# Worked example: choosing a start for Newton's method

**Problem.** In a double-gate transistor, a semiconductor body of thickness $t_s = 8.8$ nm lies between two insulators of thickness $t_i = 1.6$ nm. In a model of this device below threshold, the potential added by source and drain dies away along the channel as a sum of modes $e^{-ky}$, where $y$ is the distance from the contact. The slowest-decaying mode reaches furthest, so we want the **smallest positive root** of

$$f(k)=\epsilon_i\cos(kt_i)\cos(kt_s/2)-\epsilon_s\sin(kt_i)\sin(kt_s/2).$$

The semiconductor is invented, with relative permittivity $\epsilon_s = 13.4$. The insulator has $\epsilon_i = 7.67$, close to silicon nitride.

A scan evaluates $f$ at multiples of 0.0325 nm⁻¹ and stops at the first change of sign. Newton's method then starts from the last point before the change and repeats $k_{\text{new}} = k - f/f'$.

1. Find the starting value.
2. Explain the long first step in panel (b), and predict where a start at 0.03 nm⁻¹ leads.
3. Compare the cost with that of interval halving.
4. How coarse may the scan be?

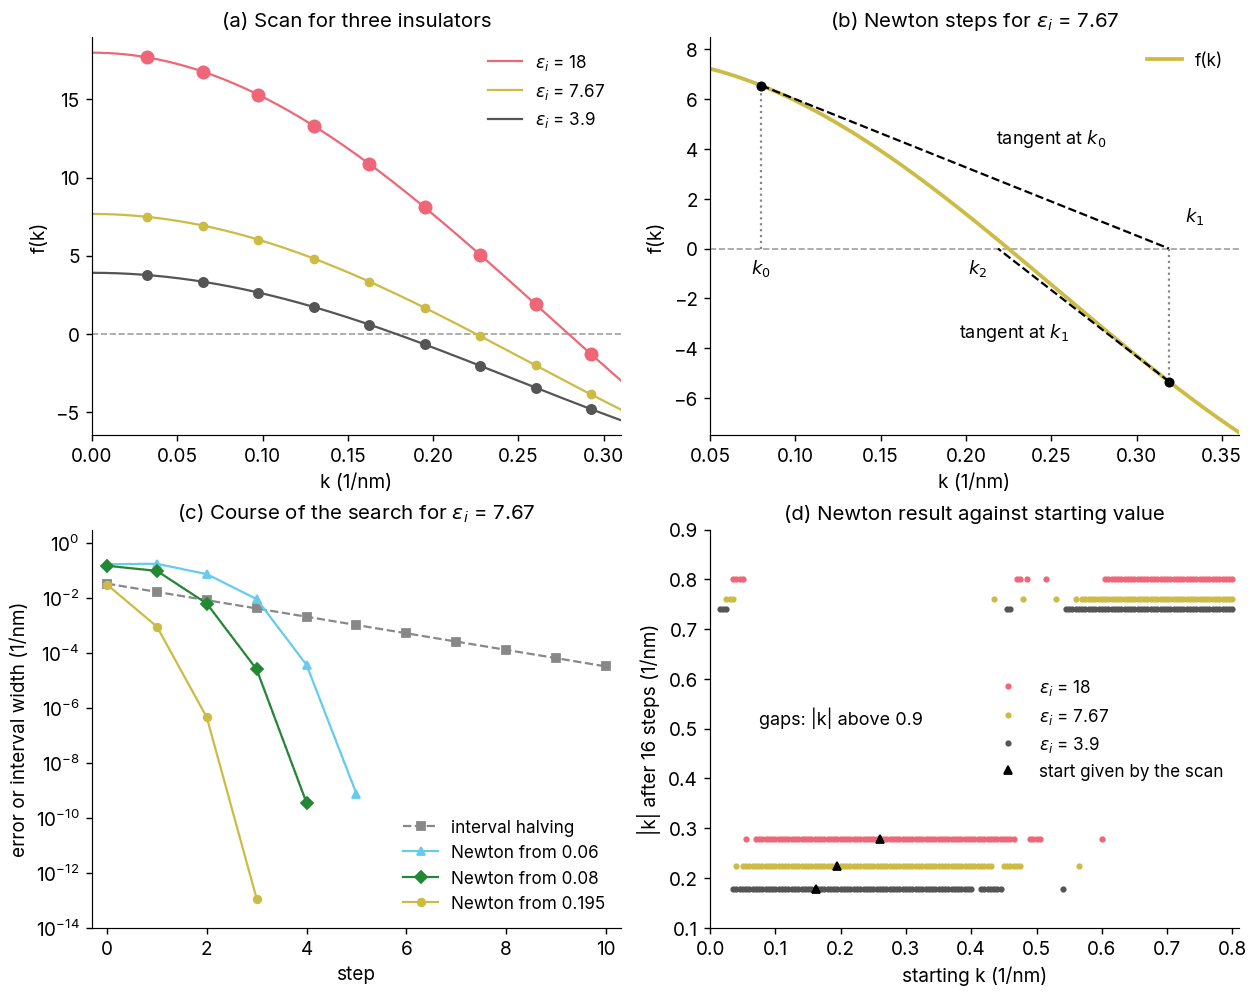

**Solution 1.** In panel (a), follow the yellow dots to the pair on either side of the dashed zero line. The right-hand dot is only just below it. The left-hand dot is our start, and a black triangle marks the same $k$ on the lower yellow row of panel (d).

**Solution 2.** The first tangent in (b) falls by about 6.5 between $k = 0.08$ and 0.32 nm⁻¹, a slope of about $-27$ nm. The second is about twice as steep. Newton's step is height divided by steepness, so a start on the flat part of the curve gives a long step.

The flatness has a simple origin: $f$ is even in $k$, so its slope vanishes at $k=0$. For small $k$,

$$f\approx \epsilon_i-Ak^2,\qquad A=\frac{\epsilon_i}{2}\left(t_i^2+\frac{t_s^2}{4}\right)+\frac{\epsilon_s t_i t_s}{2}\approx 178\ \text{nm}^2 .$$

One Newton step from $k_0$ then gives

$$k_1\approx\frac{k_0}{2}+\frac{\epsilon_i}{2Ak_0}.$$

For $k_0=0.08$ nm⁻¹ this is $0.04+0.27=0.31$ nm⁻¹, close to the landing point drawn in (b). For $k_0=0.03$ nm⁻¹ it is $0.015+0.72\approx0.73$ nm⁻¹, far beyond the root we want.

Now find the yellow dots above a start of 0.03 in panel (d). They lie on the upper yellow row, close to the predicted landing point. Newton has converged properly, but to another root.

That root belongs to a genuine higher mode. Read its $k$ and take $1/k$: the decay length is less than a third of the correct one. A designer who used it would think the channel far better shielded from the drain than it is.

**Solution 3.** In panel (c), each halving step gains a factor of 2, which makes a straight line on the logarithmic axis. The yellow Newton curve bends downwards, because near the root each new error is proportional to the square of the last. Its second and third steps take the error from about $10^{-3}$ to below $10^{-6}$, then to about $10^{-13}$ nm⁻¹.

To shrink the initial bracket to $10^{-13}$ nm⁻¹, halving needs

$$\log_2\frac{0.0325}{10^{-13}}\approx 38.2,$$

so 39 steps. Newton needs three, though each also requires the slope $f'$.

The squaring only helps once the error is small. Follow the light blue curve over its first step: that step brings no gain at all. The scan avoids this stage, but its seven evaluations of $f$ cost more than the two or so Newton steps they save. What they buy is the right root.

**Solution 4.** The scan must not step over two roots at once. Suppose its spacing were 0.8 nm⁻¹. Then $f(0)=7.67$ and $f(0.8)\approx+2.7$, with no change of sign between them, although both yellow rows in (d) lie below 0.8. The first root would be missed.

A spacing of 0.5 nm⁻¹ does catch the change of sign, but the last point before it is $k=0$. There the slope is zero, and Newton cannot start.

The spacing must therefore be smaller than the wanted root itself, about 0.22 nm⁻¹. The start is then at least one spacing from zero and less than one spacing from the root, so it lies more than halfway to the root. In (d), the lower yellow row is unbroken over all such starts. The spacing used here is about seven times finer than this limit. The scan decides *which* root is found; Newton's method supplies the digits.

Cost: the run behind this took 0.03 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
